Sheet density under a pinned surface: a model with one orbital

Premises and general relation

An undoped barrier of thickness d and permittivity ε fills −d < z < 0, and undoped GaN of permittivity ε_G fills z > 0. The structure is uniform in the plane, and q > 0 is the elementary charge. The step in polarisation leaves a fixed net sheet charge σ > 0 at z = 0. A metal gate at z = −d pins the conduction-band edge of the barrier at qφ_b above the Fermi level, which gate and channel share at zero bias. The band edge steps down by ΔE_c from the barrier into the GaN, and we take qφ_b > ΔE_c. The barrier holds no space charge, the GaN holds an electron gas of sheet density n_s, and the field vanishes deep in the buffer. Energies are measured from the GaN band edge at the interface, and the Fermi level lies at E_F.

Let F be the z component of the electric field, so that the band edge obeys dE_c/dz = qF within each layer. Gauss's law gives ε_G F = qn_s just inside the GaN. In the barrier it gives the uniform field

F_b = −(σ − qn_s)/ε.   (1)

Across the barrier the band edge goes from E_F + qφ_b to ΔE_c, so ΔE_c − E_F − qφ_b = qF_b d. Eliminating F_b yields

qn_s = σ − (ε/d)(φ_b − ΔE_c/q + E_F/q).   (2)

Neither the temperature nor the shape of the gas entered this derivation. Equation (2) contains two unknowns, n_s and E_F. The model below supplies both, and recovers (2) from the minimum of an energy.

The model

Give every electron the same orbital for its motion along z, the Fang–Howard function

χ(z) = (b³/2)^(1/2) z exp(−bz/2) for z > 0,

with χ = 0 for z ≤ 0. The interface thus acts as a hard wall, and the mean distance of the gas from it is 3/b. The band is parabolic, with isotropic mass m and two spin states. The temperature is zero, and the electrons interact through their mean electrostatic field (the Hartree approximation). The gate is the electron reservoir. The model has two variables, the sheet density n and the inverse width b, and n_s is the value of n at the energy minimum.

Apart from electrostatic energy, moving an electron from the Fermi level of the gate to the GaN band edge costs qφ_b − ΔE_c. Confinement adds, for each electron,

(ħ²/2m) ∫ (dχ/dz)² dz = ħ²b²/(8m).

The density of states for motion in the plane is m/(πħ²), so filling the subband costs πħ²n²/(2m) per unit area.

By (1), with n in place of n_s, the barrier stores the field energy d(σ − qn)²/(2ε) per unit area. In the GaN the field is F = qn g(z)/ε_G, where g is the fraction of the electrons lying beyond z:

g(z) = (1 + bz + b²z²/2) exp(−bz).

The integral of g² over z > 0 is 33/(16b), so the GaN stores the field energy 33q²n²/(32ε_G b). The total energy per unit area is

U(n, b) = d(σ − qn)²/(2ε) + n(qφ_b − ΔE_c) + πħ²n²/(2m) + nħ²b²/(8m) + 33q²n²/(32ε_G b).   (3)

Recovering the general relation

Equilibrium with the gate requires ∂U/∂n = 0, that is

(qd/ε)(σ − qn) = qφ_b − ΔE_c + πħ²n/m + ħ²b²/(8m) + 33q²n/(16ε_G b).   (4)

To identify the last three terms, note that the band edge in the GaN starts from zero and has the slope q²n g/ε_G. Since χ² = −dg/dz, an integration by parts gives its mean value in the orbital as

∫ χ² E_c dz = (q²n/ε_G) ∫ g² dz = 33q²n/(16ε_G b).

The subband edge E₁ is this mean plus the confinement energy, and the Fermi level lies above it by the filling energy:

E₁ = ħ²b²/(8m) + 33q²n/(16ε_G b),   E_F = E₁ + πħ²n/m.   (5)

The right side of (4) is therefore qφ_b − ΔE_c + E_F. Multiplying (4) by ε/(qd) reproduces (2) term by term, for every value of b.

Solution in closed form

The width follows from ∂U/∂b = 0:

b³ = 33mq²n/(8ε_G ħ²),   E₁ = 5ħ²b²/(8m).   (6)

Hence E₁ is proportional to n^(2/3), and E_F(n) rises monotonically from zero. Define the density that (2) would give with E_F set to zero,

n₀ = σ/q − ε(qφ_b − ΔE_c)/(q²d).

With b taken from (6), the slope of the energy is

dU/dn = (q²d/ε)(n − n₀) + E_F(n).   (7)

This slope increases without bound from its value −q²dn₀/ε at n = 0. For n₀ ≤ 0 the minimum is at n = 0 and the channel is empty. For n₀ > 0 there is a single minimum at positive n. A gas therefore exists when d exceeds the critical thickness

d_c = ε(φ_b − ΔE_c/q)/σ.

For d > d_c, let b₀ and E₁₀ be the values of (6) at n = n₀, and introduce

λ = πεħ²/(mq²),   a = 1 + λ/d,   β = εE₁₀/(q²dn₀).

The substitution n_s = n₀/y³ gives b = b₀/y and E₁ = E₁₀/y². Setting (7) to zero then leaves the cubic

y³ − βy − a = 0,

which has one positive root by Descartes' rule of signs. Putting y = 2(β/3)^(1/2) cosh θ turns it into cosh 3θ = w, with w = (a/2)(3/β)^(3/2). For w ≥ 1 the solution is

n_s = n₀/y³,   y = 2(β/3)^(1/2) cosh[(1/3) arcosh w].   (8)

For w < 1, cos and arccos replace cosh and arcosh. Since y³ = a + βy > 1, the densities are ordered as n_s < n₀ < σ/q.

Numbers

Let the model represent 20 nm of Al0.3Ga0.7N on GaN under a Ni gate at zero bias. For GaN we take ε_G/ε₀ = 10.4, the compiled static dielectric constant along the c axis at 300 K (Ioffe Institute), with ε₀ the vacuum permittivity. The remaining parameters are assumed: ε/ε₀ = 10, σ/q = 1.3 × 10¹³ cm⁻², φ_b = 1.2 V, ΔE_c = 0.5 eV, and m equal to 0.2 free-electron masses. The results are those of the model with these parameters.

They give d_c = 2.98 nm, λ = 0.661 nm and n₀ = 1.11 × 10¹³ cm⁻². Then a = 1.033, β = 0.0970 and w = 88.8, so that y = 1.043 and

n_s = 9.76 × 10¹² cm⁻².

The gas lies at a mean distance of 2.45 nm from the interface. The subband edge is E₁ = 0.357 eV, and filling adds 0.117 eV, so E_F = 0.474 eV. This is less than ΔE_c, so the band edge of the barrier lies above the Fermi level across its whole thickness. By (1) the barrier field has the magnitude 0.587 MV/cm.

Equation (8) gives the following values for three thicknesses, with the other parameters unchanged.

d (nm) | n₀ (cm⁻²) | n_s (cm⁻²) | E_F (eV) | n_s/n₀
5 | 5.26 × 10¹² | 3.04 × 10¹² | 0.201 | 0.58
10 | 9.13 × 10¹² | 7.07 × 10¹² | 0.373 | 0.77
20 | 1.11 × 10¹³ | 9.76 × 10¹² | 0.474 | 0.88

Among these cases, the thinner the barrier, the larger the fraction of n₀ that the Fermi-level term removes.

Compared with n₀, which omits the Fermi-level term, the density n_s of (8) is lower at every thickness plotted, and the gap between the two curves is εE_F/(q²d). Only d is varied, starting just above d_c = 2.98 nm, with the other parameters as given above. Both densities rise steeply at first and then slowly approach σ/q = 1.3 × 10¹³ cm⁻² from below.

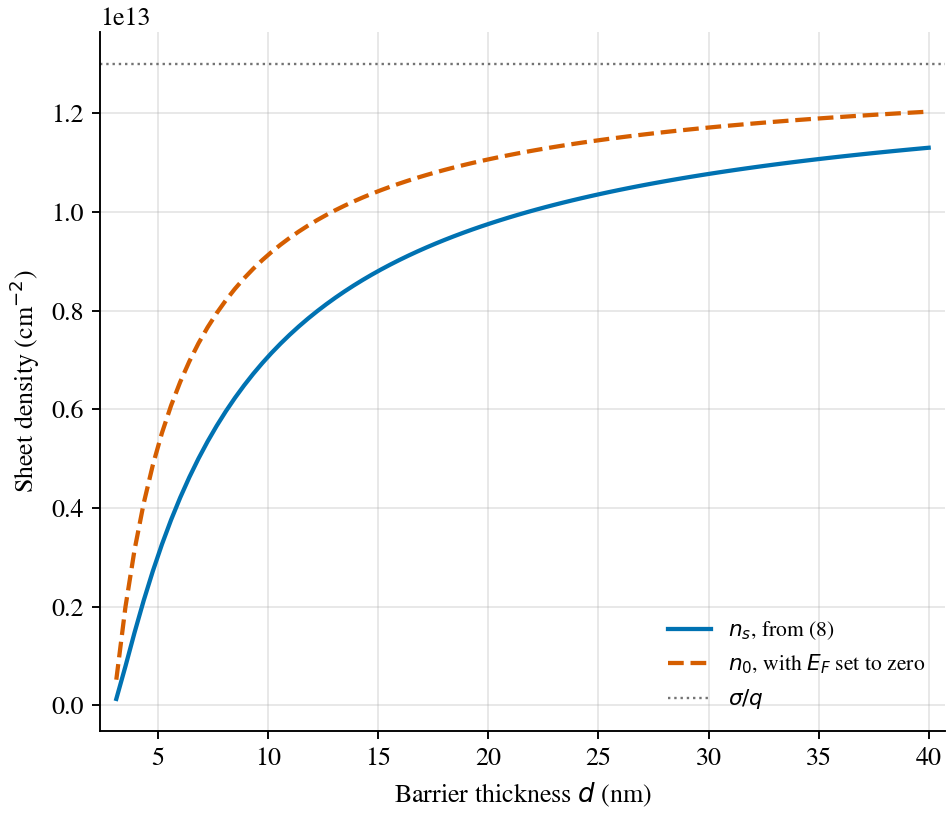

Comparison with the general statement

At d = 20 nm, equation (2) subtracts two densities from σ/q. The term in φ_b − ΔE_c/q removes 1.93 × 10¹² cm⁻², and the term in E_F removes 1.31 × 10¹² cm⁻². The remainder, 9.76 × 10¹² cm⁻², equals the density at the minimum of (3).

A gate voltage V that drives no current replaces φ_b by φ_b − V, with E_F the Fermi level of the gas. Differentiating (2) gives the capacitance per unit area,

C = q dn_s/dV = ε/(d + Δd),   Δd = (ε/q²) dE_F/dn_s.

The general relation leaves Δd open, while (5) and (6) fix it:

Δd = λ + 55ε/(32ε_G b).

The first term comes from the density of states and the second from the shift of the subband edge. At zero bias Δd = 2.01 nm and C = 402 nF/cm².

The model shares with (2) the premise that no electrons lie in the barrier. If a part of n_s lies there with volume density ρ(z), then εF(z) in the barrier equals qn_s − σ minus q times the integral of ρ from −d to z. Integrating this field across the barrier adds (q/d) ∫ |z| ρ dz, taken over the barrier, to the right side of (2). Further orbitals confined to z > 0, or a finite temperature with the gas so confined, leave this term zero: they enter through the function E_F(n_s), and (2) keeps its form.